# Grains that scale with thickness: a thickness series does not separate $p$ and $R$

If the grain size of a film is a fixed multiple of its thickness, surface scattering and grain-boundary scattering both add a term in $1/d$ to the leading film law. A thickness series then fixes one combination of the specularity $p$ and the reflection coefficient $R$, and leaves the two values open.

## Film and conventions

- $d$ is the film thickness, $D$ the mean distance between grain boundaries along the current, and $D=c\,d$.
- $\rho_0$ and $\lambda$ are the resistivity and the electron mean free path inside a grain. Both are the same for all films on this page.
- $p$ is the fraction of electrons reflected specularly at each of the two film surfaces, with $0\le p\le 1$.
- $R$ is the reflection coefficient of a grain boundary, with $0\le R<1$. The shorthand $g=R/(1-R)$ gives back $R=g/(1+g)$.
- Resistivities are in Ω nm; 10 Ω nm equal 1 µΩ cm.

To first order in $\lambda/d$ the film law is

$$\rho=\rho_0\left[1+\frac{\lambda}{d}\,S\right],\qquad S=\frac{3(1-p)}{8}+\frac{3R}{2c(1-R)} .$$

The setting is a model of a ruthenium film with grains half as large as the thickness, $c=1/2$. The mean free path is assumed to be 6 nm, and the readings are made up. The results below therefore belong to the model, not to ruthenium.

| $d$ (nm) | $\rho$ (Ω nm) |
|---|---|
| 60 | 84.8 |
| 80 | 83.6 |
| 120 | 82.4 |
| 240 | 81.2 |

## Wrong attempt: do not copy

> **This attempt ends in a wrong answer.**
>
> **Line 1.** Plotted against $1/d$, the readings lie on a straight line. Its intercept is $\rho_0$ = 80 Ω nm and its slope is $\rho_0\lambda S$ = 288 Ω nm². With the assumed $\lambda$ this gives $S$ = 0.600.
>
> **Line 2.** To find $p$ and $R$, minimise the sum of squared differences between readings and film law. Start at $p$ = 0.5, hold it there and vary $R$. The sum vanishes at
>
> $$\frac{R}{1-R}=\frac{2c}{3}\left[S-\frac{3(1-p)}{8}\right],$$
>
> which gives $R$ = 0.121.
>
> **Line 3.** Now hold this $R$ and vary $p$. The minimum stays at $p$ = 0.5, so the search has converged.
>
> **Line 4.** There are four readings and two unknowns, and the remaining difference is zero. Hence the film has $p$ = 0.5 and $R$ = 0.121.
>
> **Wrong answer:** $p$ = 0.5, $R$ = 0.121, reported as the unique values.

## The symptom

Repeat the search from other starting values of $p$. Each run stops at the $p$ it was given and returns its own $R$. The last two columns put each pair back into the film law, for the thinnest and the thickest film.

| Starting $p$ | Final $p$ | Final $R$ | $\rho$, thinnest (Ω nm) | $\rho$, thickest (Ω nm) |
|---|---|---|---|---|
| 0 | 0 | 0.0698 | 84.8 | 81.2 |
| 0.5 | 0.5 | 0.121 | 84.8 | 81.2 |
| 1 | 1 | 0.167 | 84.8 | 81.2 |

The three pairs differ, yet they give the same resistivities. The "result" for $p$ is the starting value handed back.

## The faulty line

Line 4 is at fault. Lines 1 to 3 show that the reported pair is **a** solution; line 4 claims that it is **the** solution.

The count of readings against unknowns does not support that claim. Once $\rho_0$ and $\lambda$ are known, the reading at thickness $d_i$ gives

$$S=\frac{d_i}{\lambda}\left(\frac{\rho_i}{\rho_0}-1\right).$$

Every thickness thus supplies an equation for the same number $S$. Four readings give four values of $S$, and no second equation for $p$ and $R$.

The derivatives that a fitting routine uses show the same thing:

$$\frac{\partial\rho}{\partial p}=-\frac{3\rho_0\lambda}{8d},\qquad
\frac{\partial\rho}{\partial R}=\frac{3\rho_0\lambda}{2c\,d\,(1-R)^2}.$$

Their ratio does not contain $d$. The two columns of the derivative matrix are proportional, its rank is one, and the normal matrix of the least-squares problem has zero determinant. Adding thicknesses adds rows with the same ratio and leaves the rank at one.

## Mended derivation

**Step 1: surfaces.** Take a spherical Fermi surface, a single relaxation time inside the grains and current in the film plane. Let $k=d/\lambda$, and let $u$ be the magnitude of the cosine between the electron velocity and the film normal. The Fuchs–Sondheimer conductivity is

$$\frac{\sigma}{\sigma_0}=1-\frac{3(1-p)}{2k}\int_0^1(u-u^3)\,\frac{1-e^{-k/u}}{1-p\,e^{-k/u}}\,du .$$

For $p<1$ and large $k$ the exponentials vanish and the integral tends to $1/2-1/4=1/4$. For $p=1$ the prefactor is zero. In both cases the leading conductivity loss is $3(1-p)\lambda/(8d)$.

**Step 2: grain boundaries.** In the Mayadas–Shatzkes model the boundaries are planes perpendicular to the current, and waves reflected from different planes have uncorrelated phases. With $w$ the magnitude of the cosine between velocity and current, the scattering rate grows by the factor $1+\alpha/w$, where $\alpha=\lambda g/D$. Therefore

$$\frac{\sigma}{\sigma_0}=3\int_0^1\frac{w^3}{w+\alpha}\,dw
=3\int_0^1\left(w^2-\alpha w+\frac{\alpha^2 w}{w+\alpha}\right)dw .$$

The last term contributes between 0 and $3\alpha^2$. The leading loss is $3\alpha/2$.

**Step 3: both together.** The premise is that small losses add and that terms of second order in them are dropped. Inverting the conductivity to the same order gives

$$\frac{\rho}{\rho_0}=1+\frac{3(1-p)}{8}\frac{\lambda}{d}+\frac{3g}{2}\frac{\lambda}{D}.$$

**Step 4: grains scale with thickness.** Insert $D=c\,d$. Both terms become proportional to $\lambda/d$, and their sum is $\lambda S/d$ with

$$S=\frac{3(1-p)}{8}+\frac{3g}{2c}.$$

**Step 5: what the series fixes.** The intercept gives $\rho_0$. The slope gives $\rho_0\lambda S$, hence $S$ if $\lambda$ is known. Changing $p$ by $\Delta p$ leaves $S$ as it was if $g$ changes by

$$\Delta g=\frac{c}{4}\,\Delta p .$$

The admissible pairs form a line segment in the plane of $p$ and $g$. For the film here, $S$ = 0.600 exceeds $3/8$, so $g$ stays positive even at $p=0$. Every $p$ from 0 to 1 is then admissible, while $R$ runs from 0.0698 to 0.167.

The correct answer from the thickness series is therefore

$$\frac{3(1-p)}{8}+\frac{3R}{1-R}=S\qquad(c=1/2),$$

with $S$ = 0.600, and no separate value for $p$ or $R$.

## A second grain ratio separates the two

Let a second film have the same $\rho_0$, $\lambda$, $p$ and $R$, but another ratio $c_2\neq c_1$. Write $S_1$ and $S_2$ for the two combinations. They are two linear equations for $1-p$ and $g$, with the solution

$$g=\frac{2c_1c_2(S_1-S_2)}{3(c_2-c_1)},\qquad
1-p=\frac{8(c_2S_2-c_1S_1)}{3(c_2-c_1)} .$$

The denominators vanish at $c_2=c_1$, which is the case of the thickness series.

For the model, take one more made-up reading: a film of 60 nm with $c_2=2$ and a resistivity of 83.0 Ω nm. It gives $S_2$ = 0.375. Together with $S_1$ = 0.600 the solution is $p$ = 0.20 and $R$ = 0.0909. This pair lies on the segment of step 5, as it must.

The two curves cross only once, at $p$ = 0.20 and $R$ = 0.0909. Each curve shows all pairs of $p$ and $R$ that agree with one measured combination, $S_1$ from the thickness series or $S_2$ from the second film, with $\lambda$ = 6 nm and $\rho_0$ = 80 Ω nm held fixed. Either curve alone leaves every $p$ from 0 to 1 open.

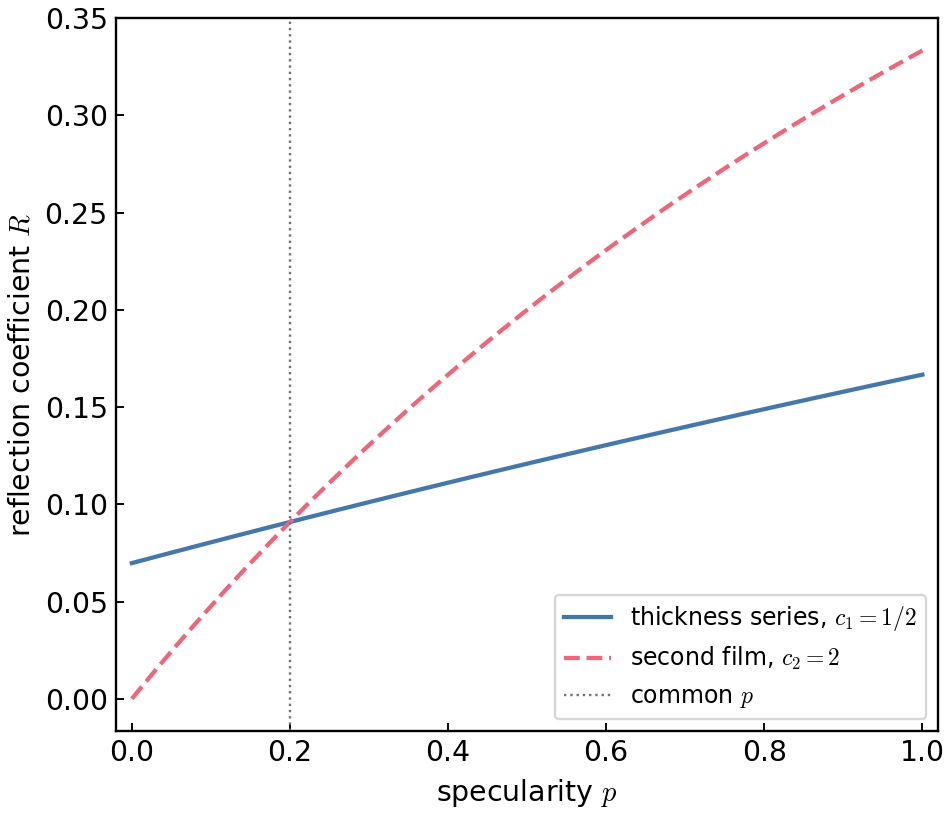

## Size of the error

Let $p_s$ be the starting value that the faulty search hands back, and $g_s$ and $R_s$ the values that go with it. Step 5 gives

$$g_s-g=\frac{c}{4}(p_s-p),\qquad R_s-R=\frac{g_s-g}{(1+g_s)(1+g)} .$$

For a given film, the starting value sets the error. For the film with grains half the thickness:

| Quantity | Wrong report | With the second grain ratio |
|---|---|---|
| $p$ | 0.5 | 0.20 |
| $R$ | 0.121 | 0.0909 |
| Share of grain boundaries in $S_1$ | 69 % | 50 % |

The reported $p$ is too high by 0.30, and the reported $R$ is too high by 33 % of the correct value.

The error is invisible at $c=1/2$, because both pairs give the same $S_1$. It appears when the grain ratio changes. For the second film the wrong pair predicts 82.3 Ω nm, against the reading of 83.0 Ω nm. The predicted excess over $\rho_0$ is too small by 22.5 %. The wrong pair puts too much of the scattering into the boundaries, so it promises too large a gain from larger grains.

## Rules for your own fits

1. **Check how $D$ depends on $d$ before fitting.** If $D/d$ is the same for all films, fit $\rho_0$ and $\lambda S$, and stop there.
2. **Report the segment.** Give $S$, the assumed $\lambda$, the ratio $c$ and the range of $R$ that belongs to $0\le p\le1$.
3. **Restart the fit from another $p$.** If the final $p$ follows the start while the curve stays the same, the data do not determine it.
4. **Add a film with another $D/d$.** With the other parameters unchanged, the two linear equations above yield $p$ and $R$.
5. **Or hold $D$ fixed while $d$ varies.** With $\lambda/D$ also small, step 3 gives
$$\rho=\rho_0\left(1+\frac{3\lambda g}{2D}\right)+\frac{3\rho_0\lambda(1-p)}{8}\,\frac{1}{d}.$$
If $\rho_0$, $\lambda$ and $D$ are known independently, the slope yields $p$ and the intercept yields $R$.